Rotation bound on effective oxygen segregation

Lecturer: A silicon crystal grows at constant speed v > 0 from a melt that contains oxygen. A layer of melt with thickness d > 0 lies at the flat interface. Inside it, oxygen moves by diffusion and by the uniform flow that feeds growth. Beyond it, the melt is mixed to one concentration C_L. Crystal rotation enters this model through d alone.

Student: How can a layer thickness control what enters the crystal, if the interface has its own equilibrium coefficient?

Lecturer: That coefficient refers to the melt at the interface, whose concentration can differ from C_L. The first problem finds the difference.

PROBLEM 1. Find k_eff = C_S/C_L, where C_S is the oxygen concentration in the crystal. Assume a steady state, equal densities of melt and crystal, constant diffusivity D in the melt, no diffusion in the crystal, and no source or loss of oxygen inside the layer. Interface equilibrium gives C_S = k₀ C(0), with k₀ > 0 constant.

SOLUTION. Use the frame of the interface, with z = 0 there and z positive into the melt. Melt moves towards the interface with velocity −v, and crystal leaves it with the same velocity. The oxygen flux along +z is therefore

−D dC/dz − v C in the melt, and −v C_S in the crystal.

In a steady state the two are equal at every z in the layer:

D dC/dz = −v (C − C_S).

The difference C − C_S thus decays exponentially. With C(0) = C_S/k₀,

C(z) = C_S [1 + (1/k₀ − 1) exp(−v z/D)].

Set C(d) = C_L and define Δ = v d/D. Then

1/k_eff = 1 + (1/k₀ − 1) exp(−Δ),

which is the same as

k_eff = k₀ / [k₀ + (1 − k₀) exp(−Δ)].

Student: For k₀ > 1 the term (1 − k₀) is negative. What stops the denominator from reaching zero and k_eff from blowing up?

Lecturer: The exponential lies between 0 and 1. Put that into the reciprocal form.

PROBLEM 2. Show that k_eff lies between k₀ and 1, and find which way it moves when the layer gets thinner.

SOLUTION. Write w = exp(−Δ). Since Δ > 0, we have 0 < w < 1, and

1/k_eff = (1 − w)·1 + w·(1/k₀).

This is a weighted mean of 1 and 1/k₀ with two positive weights. For k₀ ≠ 1 it lies strictly between them, so k_eff lies strictly between 1 and k₀. For k₀ = 1 it equals 1.

Differentiating the reciprocal form gives

dk_eff/dΔ = k_eff² [(1 − k₀)/k₀] exp(−Δ).

For k₀ > 1 the derivative is negative, so a thinner layer raises k_eff. The limits are k_eff → k₀ as Δ → 0 and k_eff → 1 as Δ → ∞.

Student: So a thinner layer puts more oxygen into the crystal when k₀ > 1. Shouldn't better mixing bring k_eff closer to 1?

Lecturer: Look at the profile. For k₀ > 1 the crystal takes up oxygen at a higher concentration than the melt beside it has, so C(0) < C_L. A thinner layer brings C(0) closer to C_L, and C_S = k₀ C(0) then approaches k₀ C_L.

Student: Then the bound is simple. The interval between 1 and k₀ has width |1 − k₀|, and I divide by k₀.

Lecturer: Dividing by k₀ measures the change from a crystal that starts at k₀. Which start does a rise have?

PROBLEM 3. Two rotation settings, 1 and 2, have the same C_L, k₀, v and D, but different layer thicknesses. Bound the relative change of C_S from setting 1 to setting 2.

SOLUTION. With C_L fixed, C_S2/C_S1 = k_2/k_1, where k_1 and k_2 are the two values of k_eff.

Take k₀ > 1. Both values lie strictly between 1 and k₀, so

1/k₀ < C_S2/C_S1 < k₀.

Relative to the starting value C_S1,

a rise is smaller than k₀ − 1,
a fall is smaller than (k₀ − 1)/k₀.

Take k₀ < 1. Both values lie strictly between k₀ and 1, so

a rise is smaller than (1 − k₀)/k₀,
a fall is smaller than 1 − k₀.

Neither pair of bounds can be tightened without more data on the layers: letting one Δ tend to 0 and the other to ∞ brings the ratio as close to its limits as desired. For either direction and any k₀, the relative change is at most max(k₀, 1/k₀) − 1.

Student: A rise and the fall that undoes it cover the same distance. Why should they have different bounds?

Lecturer: The distance is the same, but the starting value is not. For k₀ > 1 a rise starts from the lower concentration, so the same distance is a larger fraction of it.

Student: Those bounds allow a layer of any thickness. Suppose I know the layer I start with.

Lecturer: Then one end of the change is fixed, and the bounds shrink.

PROBLEM 4. For k₀ > 1, setting 1 has a known Δ_1 = v d_1/D. Bound the rise and the fall that any other rotation setting can cause at the same C_L, v and D.

SOLUTION. A rise ends below k₀. Its relative size is therefore smaller than

k₀/k_1 − 1 = k₀ + (1 − k₀) exp(−Δ_1) − 1 = (k₀ − 1)[1 − exp(−Δ_1)].

A fall ends above 1. Its relative size is smaller than

1 − 1/k_1 = [(k₀ − 1)/k₀] exp(−Δ_1).

Each result is the bound of Problem 3 times a factor between 0 and 1. A small Δ_1 leaves little room for a rise, because k_1 is then already close to k₀.

Student: Now give me numbers for a model crystal. And here is my objection to the whole idea: suppose I change the rotation and the oxygen in the crystal goes up by half. Has the bound failed?

Lecturer: Check its premises first. One of them is a fixed C_L.

PROBLEM 5. The model crystal has an assumed equilibrium coefficient k₀ = 1.25, an assumed growth speed v = 0.02 mm/s and an assumed diffusivity D = 0.05 mm²/s. A change of rotation thins the layer from an assumed d_1 = 0.6 mm to an assumed d_2 = 0.3 mm.

(a) Find the bounds that follow from k₀ alone.
(b) Find the bounds for a start at d_1, and the change that the thinning causes at fixed C_L.
(c) In a made-up pair of readings, C_S goes from 6 × 10¹⁷ cm⁻³ to 9 × 10¹⁷ cm⁻³. What must C_L have done?

SOLUTION.

(a) Here k₀ > 1, so k_eff lies between 1 and 1.25. By Problem 3, a change of rotation at fixed C_L raises the crystal's oxygen by less than 25 percent or lowers it by less than 20 percent. These two figures follow from the assumed k₀ and need no value of v, D or d.

(b) The two layers have Δ_1 = 0.240 and Δ_2 = 0.120. Problem 1 gives

k_1 = 1.187 and k_2 = 1.216.

From the first layer, Problem 4 limits a rise to less than 5.33 percent and a fall to less than 15.7 percent. The thinning itself gives

k_2/k_1 − 1 = 2.44 percent,

a rise within its bound.

Δ = v d/D is varied in the plot of k_eff, with the equilibrium coefficient held at the assumed k₀ = 1.25. The curve falls from k₀ towards 1 as the layer thickens, and never leaves the band between them. Both assumed layers lie near its upper edge, where there is less room for a rise than for a fall.

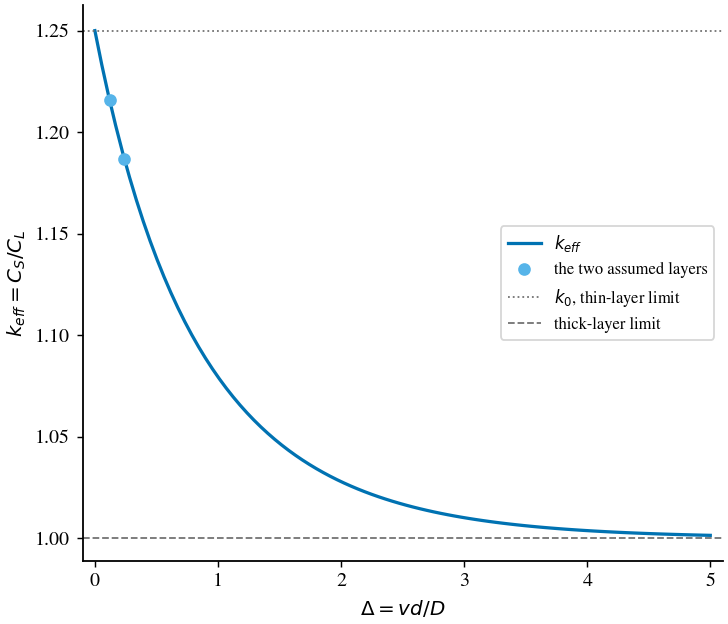

(c) Each setting now has its own bulk concentration, so C_S = k_eff C_L holds for each one separately. Dividing the two relations gives

C_L2/C_L1 = (C_S2/C_S1)/(k_2/k_1).

The readings have the ratio C_S2/C_S1 = 1.50. Since k_2/k_1 < k₀, the bulk ratio must exceed 1.50/1.25 = 1.20, whatever the layers are. With the two assumed layers it is 1.46.

Student: So the oxygen rose by more than the bound, and the bound still stands?

Lecturer: Yes, because it limits the factor k_2/k_1. In this model the rest of the rise belongs to C_L. With the assumed k₀ = 1.25 and C_L fixed, segregation can multiply the crystal's oxygen by a factor between 1/k₀ = 0.800 and k₀ = 1.25, and by nothing outside that range.